# Statistical distribution of $J$ among the levels of a configuration

**Problem.** An atom has the configuration $(n_1l_1)^{N_1}(n_2l_2)^{N_2}\cdots$.

(a) Express the number of levels of given $J$ through the number of states of given projection $M$.

(b) Find the mean and the variance of $M$ in one subshell $l^N$.

(c) Extend the result to several subshells.

(d) Derive the distribution of $J$ in the Gaussian approximation.

(e) Find its maximum, its normalisation and the total number of levels.

(f) Find the first corrections to it.

(g) Evaluate the results for Ce I $4f\,5d^2\,6s$ and compare them with a direct count.

## Premises and conventions

1. The configuration is the space spanned by the Slater determinants of orthonormal central-field spin orbitals $|n\,l\,m_l\,m_s\rangle$ with $N_i$ electrons in subshell $i$. Angular momenta are in units of $\hbar$. The total electronic angular momentum is $\mathbf J=\mathbf L+\mathbf S$, and $M$ is the eigenvalue of $J_z$. Nuclear spin is left out, and there is no external field.

2. The Hamiltonian, restricted to this space or represented in it by an effective operator, commutes with $\mathbf J$. A *level* is a multiplet of $2J+1$ eigenstates. Multiplets that coincide in energy are counted separately.

3. An average $\langle\dots\rangle$ gives the same weight to every state of the configuration. It is a trace divided by the number of states.

4. From part (d) on, the distribution of $M$ is approximated by a Gaussian with the same total, mean and variance, the variance being positive. The difference between its values at neighbouring $M$ is approximated by its derivative at the midpoint.

We write $P(M)$ for the number of states with projection $M$ and $\mathcal N(J)$ for the number of levels with angular momentum $J$. A subshell has $G=4l+2$ spin orbitals. By the Pauli principle a determinant is a choice of $N_i$ different spin orbitals in each subshell, so the number of states is

$$
g=\sum_M P(M)=\prod_i\binom{G_i}{N_i}. \tag{1}
$$

## (a) Levels from projections

Each determinant is an eigenstate of $J_z$, and its $M$ is the sum of $m_l+m_s$ over the occupied spin orbitals. Hence $M$ and $J$ are integers for an even number of electrons and half-integers for an odd number.

$P(M)$ is the dimension of an eigenspace of $J_z$, so it has the same value in the basis of determinants and in the basis of energy eigenstates. In the second basis, a level contributes one state of projection $M$ if $J\ge|M|$ and none otherwise. Therefore

$$
P(M)=\sum_{J\ge|M|}\mathcal N(J). \tag{2}
$$

Write (2) for $M=J$ and for $M=J+1$ and subtract. All terms cancel except the first:

$$
\mathcal N(J)=P(J)-P(J+1). \tag{3}
$$

Since $P(M)$ can be counted with determinants, without reference to the Hamiltonian, $\mathcal N(J)$ is the same in $LS$, $jj$ and intermediate coupling. If a rotationally invariant interaction mixes several configurations, the space is their direct sum. Their functions $P(M)$ then add, and by (3) so do their functions $\mathcal N(J)$.

## (b) Mean and variance in one subshell

**One-electron sums.** Label the spin orbitals by $\alpha=1,\dots,G$ and put $m_\alpha=m_l+m_s$. The values of $m_l$ and of $m_s$ are symmetric about zero, so

$$
\sum_\alpha m_\alpha=0 .
$$

In the sum of $m_\alpha^2=m_l^2+2m_lm_s+m_s^2$, the cross term vanishes on summing over $m_s=\pm\tfrac12$. With $\sum_{m_l=-l}^{l}m_l^2=l(l+1)(2l+1)/3$, the other two terms give

$$
\sum_\alpha m_\alpha^2=\frac{2\,l(l+1)(2l+1)}{3}+\frac{G}{4}=G\sigma^2,
\qquad
\sigma^2=\frac{l(l+1)}{3}+\frac14 . \tag{4}
$$

The square of the vanishing sum $\sum_\alpha m_\alpha$ consists of the diagonal terms (4) and the terms with $\alpha\ne\beta$. It follows that

$$
\sum_{\alpha\ne\beta}m_\alpha m_\beta=-G\sigma^2 . \tag{5}
$$

**Occupation numbers.** A determinant of $l^N$ is specified by numbers $\nu_\alpha\in\{0,1\}$ whose sum is $N$, and its projection is $M=\sum_\alpha m_\alpha\nu_\alpha$. Of the $\binom GN$ determinants, $\binom{G-1}{N-1}$ contain a given spin orbital and $\binom{G-2}{N-2}$ contain a given pair. A binomial coefficient with a negative lower index is zero. Since $\nu_\alpha^2=\nu_\alpha$, premise 3 gives

$$
\langle\nu_\alpha\rangle=\langle\nu_\alpha^2\rangle=\frac NG,
\qquad
\langle\nu_\alpha\nu_\beta\rangle=\frac{N(N-1)}{G(G-1)}\quad(\alpha\ne\beta).
$$

**Moments.** The mean is $\langle M\rangle=(N/G)\sum_\alpha m_\alpha=0$. The variance $v$ is therefore $\langle M^2\rangle$. Separating diagonal from off-diagonal terms and using (4) and (5),

$$
v=\frac NG\,G\sigma^2-\frac{N(N-1)}{G(G-1)}\,G\sigma^2
=N\sigma^2\left(1-\frac{N-1}{G-1}\right).
$$

With $G=4l+2$ this becomes

$$
\boxed{\,v(l^N)=\frac{N(4l+2-N)}{4l+1}\left[\frac{l(l+1)}{3}+\frac14\right]} \tag{6}
$$

Independent electrons would give $N\sigma^2$. The Pauli principle multiplies this by $(G-N)/(G-1)$. Equation (6) reduces to $\sigma^2$ for one electron, is unchanged under the exchange of electrons and holes $N\to G-N$, and vanishes for a closed subshell.

## (c) Several subshells

By (1), the determinants of the configuration are all combinations of one choice from each subshell. With equal weights, the subshell projections $M_i$ are thus independent random variables, and $M=\sum_iM_i$. For $i\ne k$ we have $\langle M_iM_k\rangle=\langle M_i\rangle\langle M_k\rangle=0$. Hence $\langle M\rangle=0$ and

$$
v=\langle M^2\rangle=\sum_i v\!\left(l_i^{N_i}\right). \tag{7}
$$

A closed subshell contributes a factor 1 to $g$ and nothing to $v$, so it can be omitted.

The same variance can be evaluated level by level. Within one level, $\sum_{M=-J}^{J}M^2=J(J+1)(2J+1)/3$. Counting the states and summing $M^2$ over all levels gives two sum rules:

$$
\sum_J(2J+1)\,\mathcal N(J)=g,
\qquad
\sum_J(2J+1)\,J(J+1)\,\mathcal N(J)=3gv . \tag{8}
$$

Equations (1) to (8) rest on premises 1 to 3 and contain no statistical approximation.

## (d) The Gaussian approximation

**Distribution of $M$.** Define the characteristic function $\varphi(t)=\langle e^{itM}\rangle$. Any two values of $M$ differ by an integer, so the functions $e^{itM}$ are orthogonal on $-\pi\le t\le\pi$, and

$$
P(M)=\frac{g}{2\pi}\int_{-\pi}^{\pi}\varphi(t)\,e^{-itM}\,dt . \tag{9}
$$

By (2), $P(-M)=P(M)$, so all odd moments vanish and $\varphi=1-vt^2/2+\langle M^4\rangle t^4/24-\cdots$. Taking the logarithm near $t=0$ gives the cumulant expansion

$$
\ln\varphi(t)=-\frac{v\,t^2}{2}+\frac{\kappa_4\,t^4}{24}+O(t^6),
\qquad
\kappa_4=\langle M^4\rangle-3v^2 . \tag{10}
$$

For independent subshells $\varphi$ is a product of subshell factors. Their logarithms add, and so does each cumulant $\kappa_{2k}$.

This identifies the limit that premise 4 describes. Take $K$ open subshells with the same $l$ and $N$, so that every cumulant is proportional to $K$. In the scaled variable $\tau=t\sqrt v$, the term in $\tau^{2k}$ has a coefficient proportional to $\kappa_{2k}/v^k$, and hence to $K^{1-k}$. At fixed $\tau$, $\ln\varphi$ tends to $-\tau^2/2$ as $K\to\infty$.

For a given configuration, premise 4 amounts to keeping the first term of (10) and extending the integral (9) over the whole real axis. The Gaussian Fourier integral then gives

$$
P_{\rm G}(M)=\frac{g}{2\pi}\int_{-\infty}^{\infty}e^{-vt^2/2-itM}\,dt
=\frac{g}{\sqrt{2\pi v}}\exp\left(-\frac{M^2}{2v}\right). \tag{11}
$$

**Distribution of $J$.** The midpoint of the two arguments in (3) is

$$
x=J+\tfrac12 .
$$

In the Taylor expansion about $x$, the even derivatives cancel from the difference:

$$
P_{\rm G}\!\left(x-\tfrac12\right)-P_{\rm G}\!\left(x+\tfrac12\right)
=-P_{\rm G}'(x)-\tfrac1{24}P_{\rm G}'''(x)-\cdots .
$$

By premise 4 we keep the first term, which is $-P_{\rm G}'(x)=(x/v)\,P_{\rm G}(x)$. Substituting $x=(2J+1)/2$ gives the required distribution:

$$
\boxed{\,\mathcal N_{\rm G}(J)=\frac{g\,(2J+1)}{2v\sqrt{2\pi v}}\,
\exp\left[-\frac{(J+\frac12)^2}{2v}\right]} \tag{12}
$$

It rests on premises 1 to 4. The configuration enters through two numbers: $g$ from (1), and $v$ from (6) and (7).

## (e) Consequences

**Maximum.** Treat $x$ as continuous. Then $\mathcal N_{\rm G}$ is proportional to $x\,e^{-x^2/2v}$, whose derivative is $(1-x^2/v)\,e^{-x^2/2v}$. For $x>0$ this changes sign once, from positive to negative, at $x=\sqrt v$. The maximum therefore has the position and height

$$
J_{\rm p}+\tfrac12=\sqrt v,
\qquad
\mathcal N_{\rm G}(J_{\rm p})=\frac{g\,e^{-1/2}}{v\sqrt{2\pi}} . \tag{13}
$$

Among the allowed values of $J$, (12) is largest at one of those adjacent to $J_{\rm p}$.

**Sum rules.** Replace the sums in (8) by integrals over $x$ from 0 to $\infty$, with $2J+1=2x$ and $J(J+1)=x^2-\tfrac14$. The second and fourth moments of a normalised Gaussian are $v$ and $3v^2$, so

$$
\int_0^\infty 2x\,\mathcal N_{\rm G}\,dx=g,
\qquad
\int_0^\infty 2x\left(x^2-\tfrac14\right)\mathcal N_{\rm G}\,dx=g\left(3v-\tfrac14\right).
$$

The first sum rule is reproduced. The second is missed by the fraction $1/(12v)$.

**Number of levels.** By (2), the total number of levels is $P(0)$ for an even number of electrons and $P(\tfrac12)$ for an odd number. Equation (11) gives the estimates

$$
\mathcal N_{\rm tot}\approx\frac{g}{\sqrt{2\pi v}}\quad(\text{even}),
\qquad
\mathcal N_{\rm tot}\approx\frac{g\,e^{-1/(8v)}}{\sqrt{2\pi v}}\quad(\text{odd}). \tag{14}
$$

## (f) First corrections

Premise 4 contains two approximations, and each has its own correction. Put $\xi=x/\sqrt v$.

**The midpoint derivative.** Since $(x\mp\tfrac12)^2=x^2\mp x+\tfrac14$, the difference of the two Gaussians is

$$
P_{\rm G}(J)-P_{\rm G}(J+1)=2P_{\rm G}(x)\,e^{-1/(8v)}\sinh\frac{x}{2v}.
$$

Its ratio to (12) is

$$
\rho(J)=e^{-1/(8v)}\,\frac{\sinh(x/2v)}{x/2v}
=1+\frac{\xi^2-3}{24v}+O(v^{-2}), \tag{15}
$$

where the expansion is taken at fixed $\xi$. The ratio increases with $J$, because $\sinh u/u$ increases for $u>0$.

**The shape of $P(M)$.** Keep the second term of (10) to first order, so that $\varphi\approx e^{-vt^2/2}(1+\kappa_4t^4/24)$. Under the Fourier integral, a factor $t^4$ is equivalent to the fourth derivative with respect to $M$. Thus $P\approx P_{\rm G}+(\kappa_4/24)P_{\rm G}^{(4)}$, and the level count gains the term $-(\kappa_4/24)P_{\rm G}^{(5)}(x)$. Differentiating (11) five times gives

$$
-P_{\rm G}^{(5)}(x)=\frac{\xi^5-10\xi^3+15\xi}{v^{5/2}}\,P_{\rm G}(x)
=\frac{\xi^4-10\xi^2+15}{v^2}\,\mathcal N_{\rm G}.
$$

Define the excess kurtosis $\gamma=\kappa_4/v^2$. For $K$ like subshells, $\gamma$ and $1/v$ are both proportional to $1/K$, so the two corrections are of the same order. To first order in each,

$$
\mathcal N_1(J)=\mathcal N_{\rm G}(J)\left[1+\frac{\gamma}{24}\left(\xi^4-10\xi^2+15\right)+\frac{\xi^2-3}{24v}\right]. \tag{16}
$$

The polynomial that multiplies $\gamma$ vanishes at $\xi^2=5\pm\sqrt{10}$ and is negative between these roots. A negative $\gamma$ therefore raises the number of levels between the roots and lowers it outside them.

## (g) Numerical illustration: Ce I $4f\,5d^2\,6s$

**Parameters.** The closed subshells drop out. The open subshells hold four electrons, so $J$ is an integer. Equations (1), (4) and (6) give:

| Subshell | States | $N(G-N)/(G-1)$ | $\sigma^2$ | Variance |
|---|---|---|---|---|
| $4f$ | 14 | $1$ | $17/4$ | 4.25 |
| $5d^2$ | 45 | $16/9$ | $9/4$ | 4.00 |
| $6s$ | 2 | $1$ | $1/4$ | 0.25 |

The product of the numbers of states is $g=$ 1260, and the sum of the variances is $v=$ 8.50. Equation (12) becomes

$$
\mathcal N_{\rm G}(J)=C\,(2J+1)\exp\left[-\frac{(J+\frac12)^2}{2v}\right],
$$

with $C=$ 10.14 and $2v=$ 17. By (13), the maximum lies at $J_{\rm p}=$ 2.42 and has the height 35.9. By (14), the estimated number of levels is 172.4.

**Direct count.** $P(M)$ is the coefficient of $y^M$ in the sum of $y^M$ over all determinants. For one electron this sum is

$$
w_l(y)=\left(y^{1/2}+y^{-1/2}\right)\sum_{m=-l}^{l}y^m .
$$

For two equivalent electrons, start from all ordered pairs, $w_l(y)^2$. Remove the pairs with both electrons in the same spin orbital, $w_l(y^2)$, and divide by 2 because the order is immaterial. With the abbreviation $c_k=y^k+y^{-k}$, the $5d^2$ subshell gives

$$
Z_{dd}=\tfrac12\left[w_2(y)^2-w_2(y^2)\right]=9+7c_1+6c_2+3c_3+2c_4 .
$$

The two inequivalent electrons $4f$ and $6s$ give

$$
Z_{fs}=w_3(y)\,w_0(y)=4+4c_1+4c_2+3c_3+c_4 .
$$

The sum for the whole configuration is $Z_{dd}Z_{fs}$. Its highest power is $y^8$, so the largest $J$ is 8. For example, $P(8)=2\cdot1$ and $P(7)=2\cdot3+3\cdot1$, and (3) gives $\mathcal N(7)=$ 7. The other coefficients are in the table below.

**Fourth cumulant.** The coefficients of $Z_{dd}$ give $\langle M^4\rangle=$ 38.13 for $5d^2$, so its cumulant (10) is −9.867. Those of $Z_{fs}$ give $\langle M^4\rangle=$ 40.50 for $4f\,6s$, and the cumulant −20.25. The cumulants add to $\kappa_4=$ −30.12, so $\gamma=$ −0.417.

| $J$ | $P(M=J)$, counted | $\mathcal N(J)$, from (3) | $\mathcal N_{\rm G}(J)$, from (12) | $\mathcal N_1(J)$, from (16) |
|---|---|---|---|---|
| 0 | 162 | 7 | 10.0 | 7.3 |
| 1 | 155 | 20 | 26.7 | 20.5 |
| 2 | 135 | 29 | 35.1 | 29.7 |
| 3 | 106 | 32 | 34.5 | 32.7 |
| 4 | 74 | 29 | 27.7 | 29.2 |
| 5 | 45 | 22 | 18.8 | 21.5 |
| 6 | 23 | 14 | 11.0 | 13.0 |
| 7 | 9 | 7 | 5.6 | 6.4 |
| 8 | 2 | 2 | 2.5 | 2.4 |

**Checks.** The counted levels give $\sum_J(2J+1)\mathcal N(J)=$ 1260, which equals $g$. They also give $\sum_J(2J+1)J(J+1)\mathcal N(J)/g=$ 25.5, which equals $3v$. Both sum rules (8) are satisfied.

**Comparison.** The configuration has $P(0)=$ 162 levels, and the estimate (14) exceeds this by 6.4 %. The Gaussian has no upper cutoff: it assigns 0.95 levels to $J=9$, where the count is zero.

In the table, (12) is too large for $J=0$ to 3, too small for $J=4$ to 7, and too large again for $J=8$. This is the pattern of the $\gamma$ term in (16) for negative $\gamma$, whose zeros lie at $J=$ 3.45 and $J=$ 7.83. The midpoint factor (15) stays between 0.986 and 1.03 over the table, whereas the ratio of the count to (12) is 0.700 at $J=0$. The discrepancy there thus comes mainly from the Gaussian shape assumed for $P(M)$.

The comparison of (12) and (16) with the direct count for Ce I $4f\,5d^2\,6s$ is plotted with $J$ treated as continuous in the two formulas, for $g=$ 1260, $v=$ 8.50 and $\gamma=$ −0.417. The counted points lie above the Gaussian curve between the two marked zeros of the $\gamma$ term and below it outside them. The corrected curve follows this shift and passes close to the points.

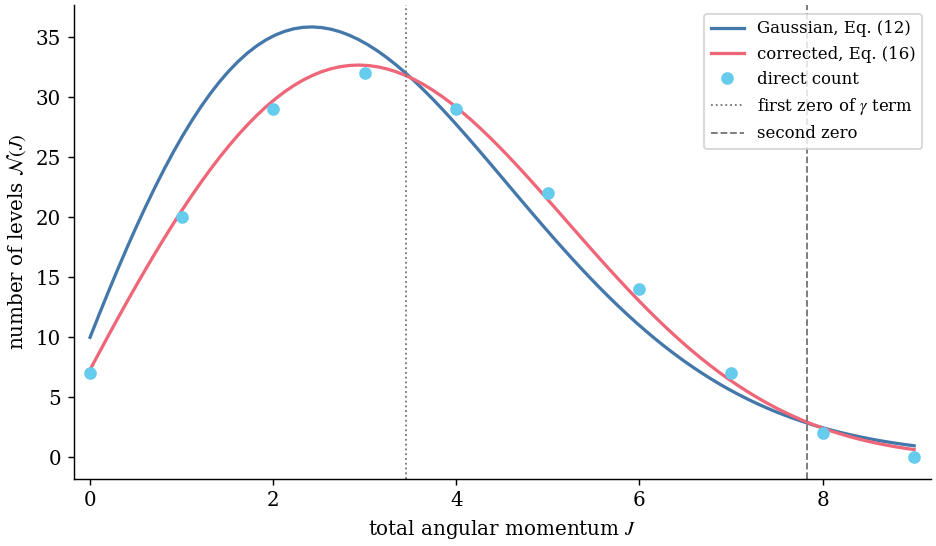

The largest deviation from the count in the table is 6.7 levels for (12) and 1.0 for (16). The Gaussian formula is largest at $J=2$, with 35.1 levels against 34.5 at $J=3$. The corrected formula and the count both have their maximum at $J=3$, with 32.7 and 32 levels respectively.